# Notes: the transparency assumption in thin-film ellipsometry

**The question.** For a transparent film on a transparent substrate, a joint fit of thickness $d$ and permittivity $e$ has errors growing as $1/d$ and $1/d^2$. I want to see what a small absorption in the film does to this.

**Conventions.** Fields vary as $e^{-i\omega t}$, so an absorbing film has permittivity $e+i\eta$ with $\eta>0$. The ambient is air with permittivity 1, and the substrate has real permittivity $e_s$ and no back reflection. All media are isotropic and nonmagnetic, with flat, parallel interfaces. I write $\rho=r_p/r_s=\tan\Psi\,e^{i\Delta}$, with subscript 0 for the bare substrate, and

$$x=\frac{2\pi d}{\lambda},\quad S=\sin^2\theta,\quad c=\cos\theta,\quad g=\sqrt{e_s-S},\quad K=e_sc^2-S .$$

I stay away from the Brewster angle of the substrate, where $K=0$.

## The signal to second order

Let $Y_0$, $Y$ and $Y_s$ be the wave admittances of air, film and substrate: $q$ for s and $\epsilon/q$ for p, where $q=\sqrt{\epsilon-S}$. The film on its substrate presents the admittance

$$B=\frac{Y_s-iY\tan(qx)}{1-i(Y_s/Y)\tan(qx)},\qquad r=\frac{Y_0-B}{Y_0+B},$$

with $q$ in the tangent that of the film. To the order I need, $Y\tan(qx)=ax$ and $\tan(qx)/Y=bx$. Here $a=e-S,\ b=1$ for s, and $a=e,\ b=1-S/e$ for p. Expanding $\ln r$ gives

$$\ln\frac{r}{r_0}=-\frac{2iY_0(bY_s^2-a)}{Y_0^2-Y_s^2}\,x+\frac{2Y_0Y_s(bY_s^2-a)(bY_0^2-a)}{(Y_0^2-Y_s^2)^2}\,x^2+O(x^3).$$

Subtracting s from p, I get $\ln(\rho/\rho_0)=iAF\,x+G\,x^2+O(x^3)$, with

$$F=\frac{(e-1)(e_s-e)}{e},\qquad A=\frac{2cS\,e_s}{(e_s-1)K},$$

$$G=\frac{2cg(e_s-e)(1-e)}{(e_s-1)^2}\left[\frac{e_s\,(e\,e_s-S(e_s+e))\,(e-S(1+e))}{e^2K^2}-1\right].$$

## Where transparency enters

For real $e$, the quantities $A$, $F$ and $G$ are real. So $u=\Delta-\Delta_0$ starts as $AFx$, while $v=\ln(\tan\Psi/\tan\Psi_0)$ starts as $Gx^2$. The first fixes the product $dF$; the second has to separate $d$ from $e$.

Primes denote derivatives with respect to $e$. For small data errors $\delta u,\delta v$, linearising gives

$$\delta e=\frac1M\left(\frac{\delta v}{Gx^2}-\frac{2\,\delta u}{AFx}\right),\quad \frac{\delta x}{x}=\frac{\delta u}{AFx}-\frac{F'}{F}\,\delta e,\quad M=\frac{G'}{G}-\frac{2F'}{F}.$$

With fixed $\delta v\neq0$, this gives $\delta e\propto1/d^2$ and $\delta d\propto1/d$, provided $F,G,M$ and $F'$ are nonzero. Transparency is what removed the term of order $x$ from $v$.

## Dropping it

I now put $e+i\eta$ into $F$ and keep first order in $\eta$. Since $F'=e_s/e^2-1$,

$$v=A\left(1-\frac{e_s}{e^2}\right)\eta\,x+G\,x^2+\dots$$

The correction is linear in thickness, whereas the term that separates the unknowns is quadratic. The two have equal size at

$$d_*=\frac{\lambda}{2\pi}\left|\frac{AF'}{G}\right|\eta .$$

If I still fit a transparent film, absorption acts as a data error $\delta v=-AF'\eta x$. Hence, to leading order in $x$,

$$\delta e=-\frac{AF'\eta}{GM\,x},\qquad \delta d=\frac{\lambda}{2\pi}\,\frac{A F'^2\eta}{FGM}.$$

The permittivity bias grows as $1/d$; the thickness bias tends to a constant.

## Size for Al₂O₃ on glass

I take $\lambda=$ 633 nm, $\theta=$ 65° and $d=$ 5 nm. The model uses assumed permittivities $e=$ 2.7 for the film and $e_s=$ 2.25 for the glass, and an assumed $\eta=$ 0.001. The numbers below belong to this model.

| Quantity | Value |
|---|---|
| Absorption term in $v$ | −1.02 × 10⁻⁴ |
| Quadratic term in $v$ | −0.00267 |
| Ratio of the two | 0.0382 |
| Equal-size thickness $d_*$ | 0.191 nm |
| Bias $\delta e$, leading order | −0.0161 |
| Bias $\delta d$, leading order | 0.197 nm |

As a check, I solve the linearised fit with derivatives of the full reflection formulas at this thickness. It gives $\delta e=$ −0.0161 and $\delta d=$ 0.197 nm. The transparent fit therefore reports a permittivity that is too low and a film that is too thick.

**What survives.** A fixed error $\sigma$ in $v$ outweighs the absorption term once $x<\sigma/|AF'\eta|$. For an assumed $\sigma=$ 5 × 10⁻⁵, this happens below 2.45 nm. As $d\to0$ at fixed $\eta$, the $1/d^2$ error in permittivity thus overtakes the $1/d$ bias. Since $n=\sqrt e$ gives $\delta n=\delta e/(2n)$, the index follows the same powers.

The absorption bias in permittivity is set against the error from a fixed $\sigma$ in $v$, both as $|\delta e|$ to leading order in $x$, over film thickness at $\lambda=$ 633 nm, $\theta=$ 65°, $e=$ 2.7, $e_s=$ 2.25, $\eta=$ 0.001 and $\sigma=$ 5 × 10⁻⁵. The fixed error falls more steeply with $d$ and crosses the bias at 2.45 nm. In thinner films it is the larger of the two, in thicker films the absorption bias is.

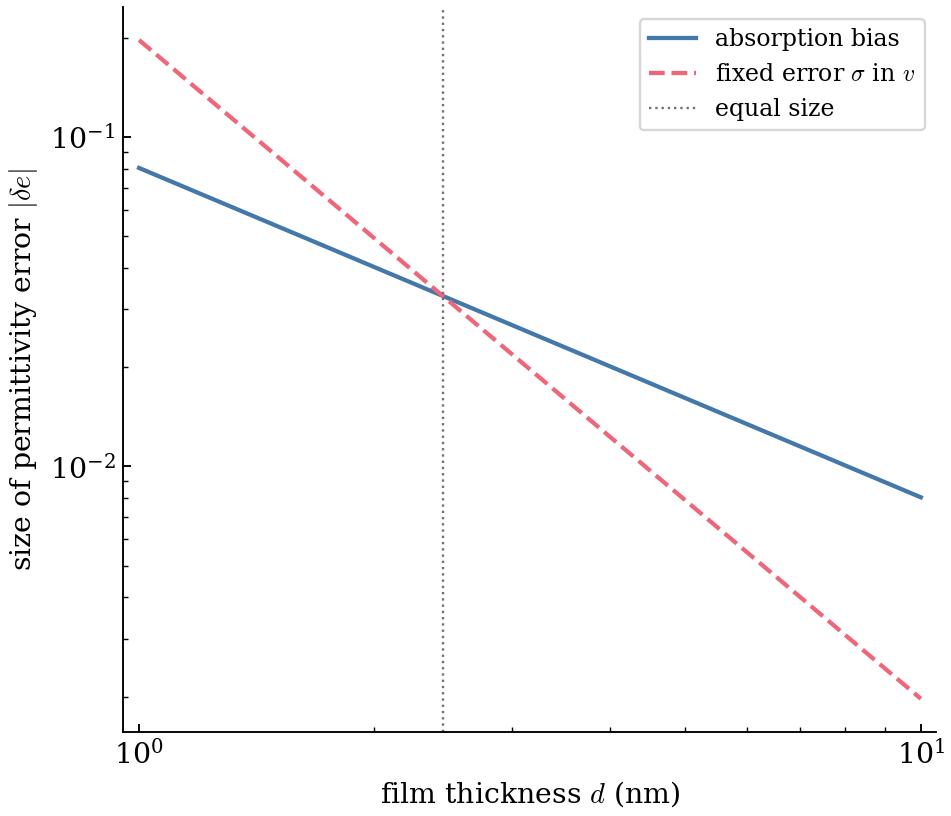

